# Deposition rate against ionised flux in HiPIMS

## 1. Premises and conventions

In high-power impulse magnetron sputtering (HiPIMS) the target is held at a negative potential during each pulse. Positive metal ions formed in front of it can therefore be pulled back. The model counts metal atoms over a whole number of identical pulse periods, in the periodic state.

Let $N$ be the number of metal atoms sputtered from the target in the counting time.

1. **Ionisation.** A number $aN$ of them are ionised, with $0\le a\le 1$. An ionised atom stays an ion until it reaches a surface.
2. **Return.** Of the $aN$ ions, a fraction $b$ returns to the target, with $0\le b\le 1$. The fraction $1-b$ escapes.
3. **Transport.** Each neutral and each escaped ion reaches the substrate with the same probability $s$, where $0<s\le1$. The rest settles on other surfaces and sputters nothing.
4. **Sticking.** Metal that reaches the substrate stays there, and the film has a fixed number density.

A returned ion may eject new atoms from the target. These are counted as newly sputtered atoms and belong to $N$. The fate of each sputtered atom is thus counted once.

Since $a$ and $b$ are ratios of totals, they may vary within the pulse.

Two quantities describe the outcome:

- the **forward fraction** $r$, the number of sputtered atoms that do not return as ions, divided by $N$;
- the **ionised flux fraction** $F$, the number of metal ions reaching the substrate, divided by the number of all metal particles reaching it.

## 2. Particle balance

Each sputtered atom has one of three fates:

| fate | share of $N$ |
|---|---|
| remains neutral | $1-a$ |
| ionised, escapes | $a(1-b)$ |
| ionised, returns to target | $ab$ |

The shares add up to one:

$$
(1-a)+a(1-b)+ab=1 .
$$

The forward fraction is the sum of the first two:

$$
\boxed{\,r=(1-a)+a(1-b)=1-ab\,}
$$

By premise 3, the substrate receives $sN(1-a)$ neutrals and $sNa(1-b)$ ions. Hence

$$
F=\frac{sNa(1-b)}{sN(1-a)+sNa(1-b)} ,
$$

and the common factor $sN$ cancels:

$$
\boxed{\,F=\frac{a(1-b)}{1-ab}\,}\qquad (ab<1).
$$

The deposited number is $sNr$. At fixed $N$ and $s$ the deposition rate is therefore proportional to $r$, and $r$ is the rate relative to the case $a=0$.

**Ionised flux fraction and ionisation probability.** Subtracting $a$ from $F$ gives

$$
F-a=\frac{a(1-b)-a(1-ab)}{1-ab}=-\frac{ab(1-a)}{1-ab}.
$$

For $0<a<1$ and $0<b<1$ this is negative. The return of ions makes the flux at the substrate less ionised than the sputtered metal as a whole.

## 3. Raising $a$ at fixed $b$

Take $0<b<1$. The forward fraction changes as

$$
\left(\frac{\partial r}{\partial a}\right)_b=-b<0 .
$$

For $F$, the quotient rule gives

$$
\left(\frac{\partial F}{\partial a}\right)_b
=\frac{(1-b)(1-ab)+ab(1-b)}{(1-ab)^2}
=\frac{1-b}{(1-ab)^2}>0 .
$$

So a larger $a$ raises the ionised flux fraction and lowers the deposition rate at fixed $N$. This is the trade-off.

**Price per ion.** Let $a$ grow by $\delta a$. Per sputtered atom, the forward flow gains $(1-b)\,\delta a$ ions and loses $\delta a$ neutrals. Each additional forward ion thus costs

$$
\frac{\delta a}{(1-b)\,\delta a}=\frac{1}{1-b}\ \text{neutrals},
$$

and the net loss of forward metal particles per additional forward ion is

$$
\frac{1}{1-b}-1=\frac{b}{1-b}.
$$

The price depends on $b$ alone and diverges as $b\to1$.

## 4. The trade-off curve

Eliminate $a$ to obtain the rate directly as a function of $F$. From the boxed formula for $F$,

$$
F-abF=a(1-b)
\quad\Rightarrow\quad
a=\frac{F}{1-b+bF}.
$$

Insert this into $r=1-ab$:

$$
r=\frac{1-b+bF-bF}{1-b+bF},
$$

$$
\boxed{\,r(F)=\frac{1-b}{1-b+bF}\,}\qquad (b\ \text{fixed}).
$$

The end points are $r(0)=1$ and $r(1)=1-b$. A fully ionised flux leaves the fraction $1-b$ of the unionised rate.

The first two derivatives are

$$
\frac{dr}{dF}=-\frac{b(1-b)}{(1-b+bF)^2},
\qquad
\frac{d^2r}{dF^2}=\frac{2b^2(1-b)}{(1-b+bF)^3}.
$$

For $0<b<1$ the first is negative and the second positive. The curve falls and is convex, so the loss of rate per unit of $F$ is largest at $F=0$, where it equals $b/(1-b)$.

## 5. Changing $b$ at fixed $a$

Take $0<a<1$. Then

$$
\left(\frac{\partial r}{\partial b}\right)_a=-a<0 ,
$$

$$
\left(\frac{\partial F}{\partial b}\right)_a
=\frac{-a(1-ab)+a^2(1-b)}{(1-ab)^2}
=-\frac{a(1-a)}{(1-ab)^2}<0 .
$$

Lowering $b$ raises both $r$ and $F$. The trade-off of Section 3 therefore belongs to a path of fixed $b$.

The path of fixed $a$ has a simple equation. The forward neutrals make up $r(1-F)$ of the sputtered atoms, and also $1-a$. Hence

$$
r=\frac{1-a}{1-F}\qquad (a\ \text{fixed}).
$$

Setting this equal to $1-ab$ and solving for $b$ gives the return probability that produces a chosen $F$:

$$
b=\frac{a-F}{a(1-F)},\qquad 0\le F\le a .
$$

The upper limit $F=a$ is reached at $b=0$, where $r=1$.

**Finding $a$ and $b$ from $r$ and $F$.** The same count of neutrals gives

$$
a=1-r(1-F),
$$

and $r=1-ab$ then gives, for $a>0$,

$$
b=\frac{1-r}{a}.
$$

The pair $(r,F)$ thus fixes the pair $(a,b)$.

## 6. Unequal transport

Replace premise 3: neutrals reach the substrate with probability $s$, escaped ions with probability $qs$, where $q>0$ and $qs\le1$. The deposited number, divided by its value $sN$ at $a=0$, is

$$
r_q=(1-a)+qa(1-b).
$$

Define an effective return parameter by

$$
1-b_q=q(1-b)
\quad\Rightarrow\quad
b_q=1-q(1-b).
$$

Then

$$
r_q=1-ab_q,\qquad
F_q=\frac{qa(1-b)}{r_q}=\frac{a(1-b_q)}{1-ab_q}.
$$

The earlier formulas keep their form, with $b$ replaced by $b_q$. The slope $\partial r_q/\partial a=-b_q$ decides whether ionisation costs rate:

- $q(1-b)<1$: the rate falls as $a$ rises;
- $q(1-b)=1$: the rate does not change;
- $q(1-b)>1$: the rate rises with $a$.

With equal transport, $q=1$, the first case holds for every $b>0$.

## 7. What is held fixed at the target

So far $N$ was fixed. If an ion flux is fixed instead, $N$ depends on the returned ions. Return to equal transport and write $x=ab$. All fluxes below are averages over the pulse period and the target area:

- $G$: process-gas ions striking the target;
- $M$: metal ions striking the target;
- $S$: metal atoms sputtered.

Let $Y_g$ and $Y_m$ be the numbers of target atoms ejected per gas ion and per metal ion. Both are taken as positive constants. The balances are

$$
M=xS,\qquad S=Y_gG+Y_mM .
$$

**Fixed gas-ion flux $G$.** Gas ions eject $Y_gG$ atoms. Each sputtered atom leads on average to $xY_m$ atoms in the next generation. For $xY_m<1$ the geometric series gives

$$
S=Y_gG\sum_{n=0}^{\infty}(xY_m)^n=\frac{Y_gG}{1-xY_m}.
$$

The deposited flux is proportional to $(1-x)S$. Divided by its value at $x=0$ it is

$$
\rho_G=\frac{1-x}{1-xY_m},
\qquad
\frac{d\rho_G}{dx}=\frac{Y_m-1}{(1-xY_m)^2}.
$$

It falls with $x$ when $Y_m<1$.

**Fixed total ion flux $J=G+M$.** Insert $G=J-xS$:

$$
S=Y_g(J-xS)+Y_mxS
\quad\Rightarrow\quad
S=\frac{Y_gJ}{1+x(Y_g-Y_m)} .
$$

The relative deposition rate and its slope are

$$
\rho_J=\frac{1-x}{1+x(Y_g-Y_m)},
\qquad
\frac{d\rho_J}{dx}=-\frac{1+Y_g-Y_m}{[1+x(Y_g-Y_m)]^2}.
$$

For $xY_m<1$ the denominator of $\rho_J$ is positive, because $1-xY_m>0$ and $xY_g\ge0$. The rate falls with $x$ when $Y_m<1+Y_g$.

At fixed $b>0$, $x=ab$ grows with $a$, so these signs also describe the effect of raising $a$. The factor $S$ cancels in $F$. The ionised flux fraction is the same function of $a$ and $b$ in all three cases.

| held fixed | relative deposition rate | falls as $a$ rises if |
|---|---|---|
| sputtered flux $S$ | $1-x$ | $b>0$ |
| gas-ion flux $G$ | $(1-x)/(1-xY_m)$ | $b>0$, $Y_m<1$ |
| total ion flux $J$ | $(1-x)/[1+x(Y_g-Y_m)]$ | $b>0$, $Y_m<1+Y_g$ |

## 8. Numerical illustration: aluminium metallisation

**Data.** The exercise sets $a=0.5$, $b=0.9$ and a film thickness of 500 nm. The growth rate at $a=0$ is assumed to be 1 nm/s. Transport is equal for ions and neutrals, and the sputtered flux is held fixed.

**Balance.** Of the sputtered aluminium atoms,

- a share of 0.500 stays neutral;
- a share of 0.0500 escapes as ions;
- a share of 0.450 returns to the target.

Therefore

$$
r=1-ab=0.550,\qquad
F=\frac{a(1-b)}{1-ab}=0.0909.
$$

Half of the sputtered atoms are ionised, yet the ionised flux fraction at the substrate is 9.09 %. Each additional forward ion gained by raising $a$ costs 10 neutrals, a net loss of 9 metal particles.

**Two routes to a higher ionised flux fraction.** Let the target value be $F=0.25$. Route A raises $a$ at fixed $b$, by Section 4. Route B lowers $b$ at fixed $a$, by Section 5. The growth time is the thickness divided by $r$ times the assumed growth rate.

| case | $a$ | $b$ | $F$ | $r$ | growth time (s) |
|---|---|---|---|---|---|
| start | 0.5 | 0.9 | 0.0909 | 0.550 | 909 |
| route A | 0.769 | 0.9 | 0.25 | 0.308 | 1625 |
| route B | 0.5 | 0.667 | 0.25 | 0.667 | 750 |

Route A lengthens the deposition and route B shortens it, at the same final $F$.

Route A lowers the forward fraction on the way to a higher $F$, whereas route B raises it, as the plot of $r$ against $F$ shows for fixed $b=0.9$ (route A) and fixed $a=0.5$ (route B). The two curves cross at the starting case, $F=0.0909$, and move apart to its right, reaching $r=0.308$ and $r=0.667$ at the target value $F=0.25$.

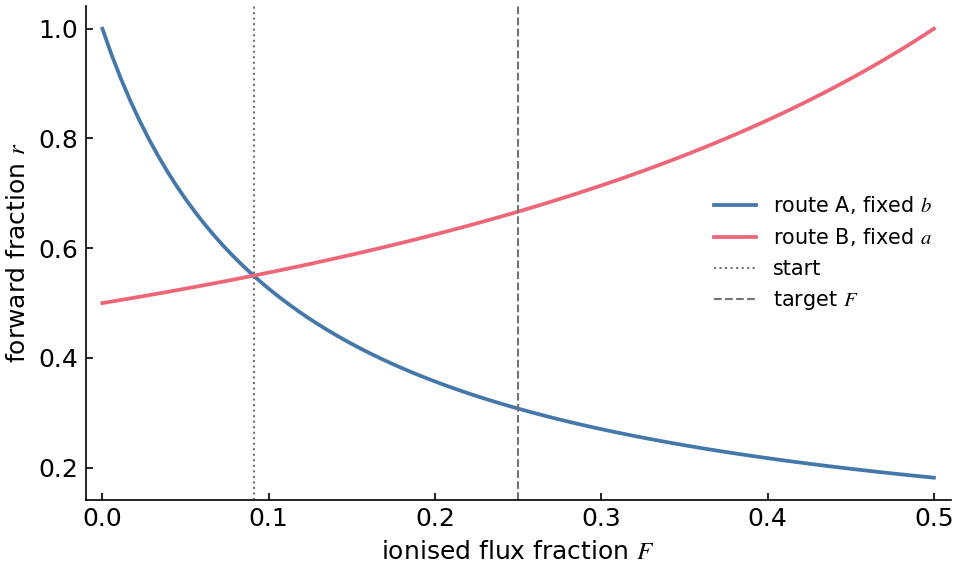

**Fixed ion fluxes.** For the starting case, assume the yields $Y_g=0.9$ and $Y_m=0.7$. The deposition rate relative to $a=0$ is then $\rho_G=0.803$ at fixed gas-ion flux and $\rho_J=0.505$ at fixed total ion flux. Both lie below one, and $F$ remains 0.0909. The growth times and these two ratios are results of the model with its assumed parameters.